ETHYL BALANCE FOR TRIETHYLINDIUM: PROBLEMS AND SOLUTIONS

Conventions for all problems

E, A and B are the amounts, in moles, of ethene C₂H₄, ethane C₂H₆ and butane C₄H₁₀ formed from the ethyl groups of an indium alkyl. An ethyl group counts as released once its carbon has left the indium. N is the amount of released groups. An ethyl radical is C₂H₅ with one unpaired electron.

Premises, used unless a problem changes them:

(P1) A group is released in one of two ways. Beta elimination moves a hydrogen atom from the outer carbon to the metal:
In–CH₂CH₃ → In–H + C₂H₄.
Bond breaking gives a radical:
In–C₂H₅ → In + C₂H₅.
Here In stands for the indium atom with its remaining ligands.

(P2) Each ethyl radical ends in one of two reactions:
combination, C₂H₅ + C₂H₅ → C₄H₁₀;
disproportionation, C₂H₅ + C₂H₅ → C₂H₄ + C₂H₆.

(P3) The hydrogen of the In–H bonds ends as H₂ or stays on indium. It does not enter a hydrocarbon.

(P4) Ethene, ethane and butane do not react further, and all of each is counted.

The beta-elimination fraction f is the amount of groups released by beta elimination divided by N.

PROBLEM 1. From products to reaction events

Let x be the amount of beta-elimination events, d that of disproportionation events and c that of combination events.
(a) Express E, A and B by x, d and c.
(b) Invert the relations.
(c) State a condition that the readings must meet under P1 to P4.

Solution 1

(a) Ethene comes from beta elimination and from disproportionation, one molecule per event. Ethane comes from disproportionation, and butane from combination. Hence

E = x + d,
A = d,
B = c.

(b) The second and third relations give d = A and c = B. Putting d = A into the first gives

x = E − A.

Each ethane molecule thus marks one ethene molecule of radical origin, and subtracting A removes that part from the ethene.

(c) An amount of events cannot be negative, so x ≥ 0 requires E ≥ A. A mixture with more ethane than ethene contradicts at least one of the premises.

PROBLEM 2. The beta-elimination fraction

(a) Find the amount of ethyl radicals and the amount N of released groups.
(b) Derive f.
(c) Check the two limiting cases.

Solution 2

(a) Disproportionation and combination each consume two radicals per event. The amount of radicals is therefore

2(d + c) = 2(A + B).

Each beta-elimination event releases one group, and each radical is one released group:

N = x + 2(d + c) = (E − A) + 2(A + B) = E + A + 2B.

(b) Division of x by N gives

f = (E − A)/(E + A + 2B).

The radical fraction is the complement, 1 − f = 2(A + B)/(E + A + 2B).

(c) If all groups leave by beta elimination, then A = B = 0 and f = E/E = 1. If all leave as radicals, then x = 0, so E = A and f = 0.

PROBLEM 3. What the atoms alone can say

Let h be the amount of hydrogen atoms that came from released ethyl groups and are not found in ethene, ethane or butane.
(a) Write the carbon and hydrogen balances, and solve them for N and h.
(b) Give f a meaning in terms of h.
(c) Which premises did part (a) need?

Solution 3

(a) A released group carries two carbon and five hydrogen atoms. Ethene holds four hydrogen atoms per two carbon atoms. Ethane and butane hold the same and two more per molecule. The balances are

carbon: 2N = 2(E + A) + 4B,
hydrogen: 5N = 4(E + A + 2B) + 2(A + B) + h.

The first gives N = E + A + 2B, as in Problem 2. The second then gives

h = 5(E + A + 2B) − 4(E + A + 2B) − 2(A + B) = E − A.

(b) Under P1 to P4, f = h/N. The fraction equals the number of hydrogen atoms left outside the hydrocarbons per released ethyl group. This agrees with the mechanism: beta elimination leaves one hydrogen atom on the metal, whereas combination and disproportionation keep all hydrogen in the hydrocarbons.

(c) Part (a) needs that the three hydrocarbons hold all the released carbon and that no other source supplies carbon or hydrogen to them. It needs no statement about the reaction path. A closed hydrogen balance therefore tests the list of products, and it does not prove P1 to P3.

PROBLEM 4. A kinetic test of the ethane

Let n be the concentration of ethyl radicals. Combination events occur at the rate k_c n² and disproportionation events at the rate k_d n², both per volume. Write δ = k_d/k_c, and let δ have one value wherever radicals react.
(a) Show that A/B = δ for any distribution of n in space and time.
(b) Confirm this for a uniform closed volume that starts with concentration n₀ and has no further radical source.
(c) Find f from E, B and δ, without the ethane reading.

Solution 4

(a) The amounts are the event rates integrated over volume and time:

A = ∫∫ k_d n² dV dt = δ ∫∫ k_c n² dV dt = δB.

The factor δ leaves the integral because it has one value. The form of n does not enter.

(b) Each event removes two radicals. With k = k_c + k_d,

dn/dt = −2k n², so n(t) = n₀/(1 + 2k n₀ t).

The integral of n² from t = 0 to a time τ is n₀² τ/(1 + 2k n₀ τ), which tends to n₀/(2k) for large τ. Per volume, the final amounts are

ethane: k_d n₀/(2k),
butane: k_c n₀/(2k).

Their ratio is δ. Twice their sum is n₀, so all radicals are accounted for.

(c) Setting A = δB in the result of Problem 2 gives

f = (E − δB)/(E + (2 + δ)B).

This form holds under P1 to P4 together with the premise on δ. The reading A is then free to serve as a test: the premises require A = δB.

PROBLEM 5. Ethane made with hydrogen from the metal

Drop P3. Let an amount s of released ethyl groups end as ethane by taking up the hydrogen of an In–H bond, whether directly on the metal or as a radical. The In–H bonds come from beta elimination. A released group now ends by beta elimination, by a radical–radical reaction or by this uptake.
(a) Find the true beta-elimination fraction f_β.
(b) Bound f_β by E, A and B alone.
(c) Find f_β when δ is known.
(d) Can a measurement of the hydrogen left over reveal s?

Solution 5

(a) The product amounts are now

E = x + d,
A = d + s,
B = c.

The released amount is N = x + 2(d + c) + s. Since E + A + 2B = x + 2(d + c) + s, the expression N = E + A + 2B is unchanged. The difference is E − A = x − s, so x = E − A + s and

f_β = (E − A + s)/(E + A + 2B).

(b) The amount s is not negative, and it cannot exceed the total ethane A. Therefore

(E − A)/(E + A + 2B) ≤ f_β ≤ E/(E + A + 2B).

The formula of Problem 2 is the lower bound. The interval has the width A/(E + A + 2B), so a small share of ethane confines f_β closely.

(c) Disproportionation supplies d = δB of the ethane, by Problem 4. The remainder is s = A − δB, and

f_β = (E − δB)/(E + A + 2B).

For s = 0 this returns the formula of Problem 2.

(d) No. Of the x hydrogen atoms put on the metal, s return to hydrocarbons, which leaves h = x − s = E − A. This is the same relation between h and the readings as in Problem 3, whatever the value of s. The comparison of A with δB does reveal s.

PROBLEM 6. Errors of the readings

Return to P1 to P4.
(a) Show that a common calibration factor of the three readings cancels in f.
(b) Find the three partial derivatives of f.
(c) The readings have independent errors with the same relative standard uncertainty u. Find the standard uncertainty σ_f to first order.
(d) A fraction q of the butane is counted, with 0 ≤ q < 1, and E > A. In which direction does f err?

Solution 6

(a) Replacing E, A and B by λE, λA and λB multiplies numerator and denominator by λ, so f is unchanged.

(b) With N = E + A + 2B, the quotient rule gives

∂f/∂E = [N − (E − A)]/N² = 2(A + B)/N²,
∂f/∂A = [−N − (E − A)]/N² = −2(E + B)/N²,
∂f/∂B = −2(E − A)/N².

(c) The standard uncertainties of the readings are uE, uA and uB. Independent errors add in squares:

σ_f = (2u/N²) √[E²(A + B)² + A²(E + B)² + B²(E − A)²].

(d) The apparent fraction is (E − A)/(E + A + 2qB). Its numerator is positive and unchanged, and its denominator is too small when B > 0. The apparent fraction is then too large. If butane is left out altogether, q = 0 and the apparent fraction is (E − A)/(E + A).

PROBLEM 7. Triethylindium in helium

Triethylindium, In(C₂H₅)₃, passes with helium through a heated tube at steady state. The feed contains no other substance. Helium is neither consumed nor formed, so amounts are stated in µmol per mol of helium. The following data are set for the exercise:

triethylindium fed: 100
ethene at the outlet: E = 120
ethane at the outlet: A = 7.8
butane at the outlet: B = 50
hydrogen H₂ at the outlet: 54

Each outlet reading has an independent error with relative standard uncertainty u = 0.03. For the radical reactions, the model uses an assumed ratio δ = 0.15, taken without uncertainty.

(a) Find the amount of released ethyl groups, and its share of the groups fed.
(b) Find f and σ_f.
(c) State how many ethyl groups per triethylindium molecule fed leave by each path.
(d) Test the hydrogen balance.
(e) Test the ethane reading against δ, and give the bounds of Problem 5.
(f) What fraction would follow if butane were left out of the balance?

Solution 7

(a) The released amount is

N = E + A + 2B = 227.8 µmol per mol of helium.

Each molecule brings three ethyl groups, so the feed carries 300 µmol of groups per mol of helium. The released share is 0.759.

(b) The ethene from beta elimination is

E − A = 112.2 µmol per mol of helium.

Division by N gives

f = 0.493.

The formula of Problem 6 gives σ_f = 0.010. The separate contributions to σ_f are 0.0080 from ethene, 0.0015 from ethane and 0.0065 from butane. The ethene reading contributes most.

(c) Per molecule fed, the groups divide as follows:

by beta elimination: (E − A)/(amount fed) = 1.12
as radicals: 2(A + B)/(amount fed) = 1.16
not released: 3 − N/(amount fed) = 0.722

The three entries add up to 3, the number of ethyl groups in the molecule.

(d) By Problem 3 the hydrogen atoms outside the hydrocarbons amount to h = E − A = 112.2 µmol per mol of helium. The H₂ reading accounts for twice its value, 108.0 µmol of atoms. The difference is 4.2 µmol, and its standard uncertainty, from the readings of H₂, ethene and ethane, is

u √[4(H₂)² + E² + A²] = 4.8 µmol.

The difference is smaller than one standard uncertainty. The readings are thus compatible with a complete product list in which all of h leaves as H₂. By Problem 5 this test says nothing about s.

(e) The model expects ethane from disproportionation in the amount δB = 7.50 µmol per mol of helium. The excess is

s = A − δB = 0.30 µmol,

with the standard uncertainty u √[A² + (δB)²] = 0.32 µmol. The excess is smaller than this uncertainty, so within the model the ethane reading is compatible with s = 0 and hence with P3.

Using the excess as it stands, Problem 5 gives f_β = (E − δB)/N = 0.4939, against f = 0.4925 from part (b). The two differ by less than σ_f. The form without the ethane reading, from Problem 4, gives 0.4945, which also differs from f by less than σ_f.

Without any value of δ, and with the readings taken at face value, the bounds are

0.493 ≤ f_β ≤ 0.527.

(f) Leaving out butane gives (E − A)/(E + A) = 0.878. This exceeds f by the factor N/(E + A) = 1.78, because the radicals that combined are missing from the released groups.

The apparent beta-elimination fraction (E − A)/(E + A + 2qB) is plotted against the counted fraction q of the butane, with E = 120, A = 7.8 and B = 50 µmol per mol of helium held fixed. It falls from 0.878 at q = 0 to f = 0.493 at q = 1, most steeply where little of the butane is counted.

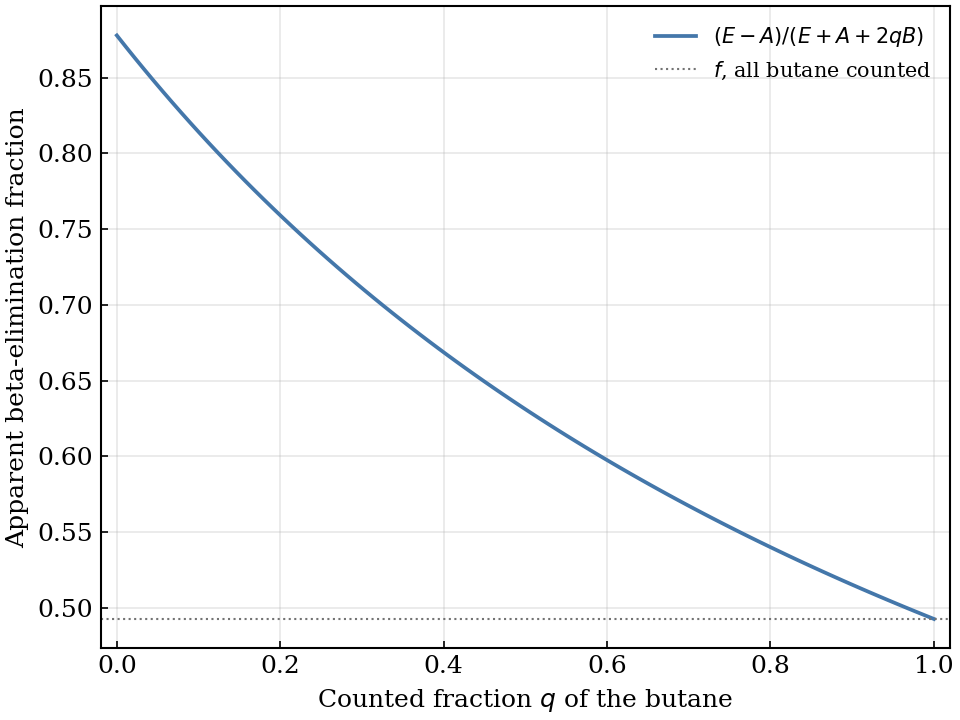

Final result for these readings, under P1 to P4:

f = (E − A)/(E + A + 2B) = 0.493 ± 0.010 (one standard uncertainty).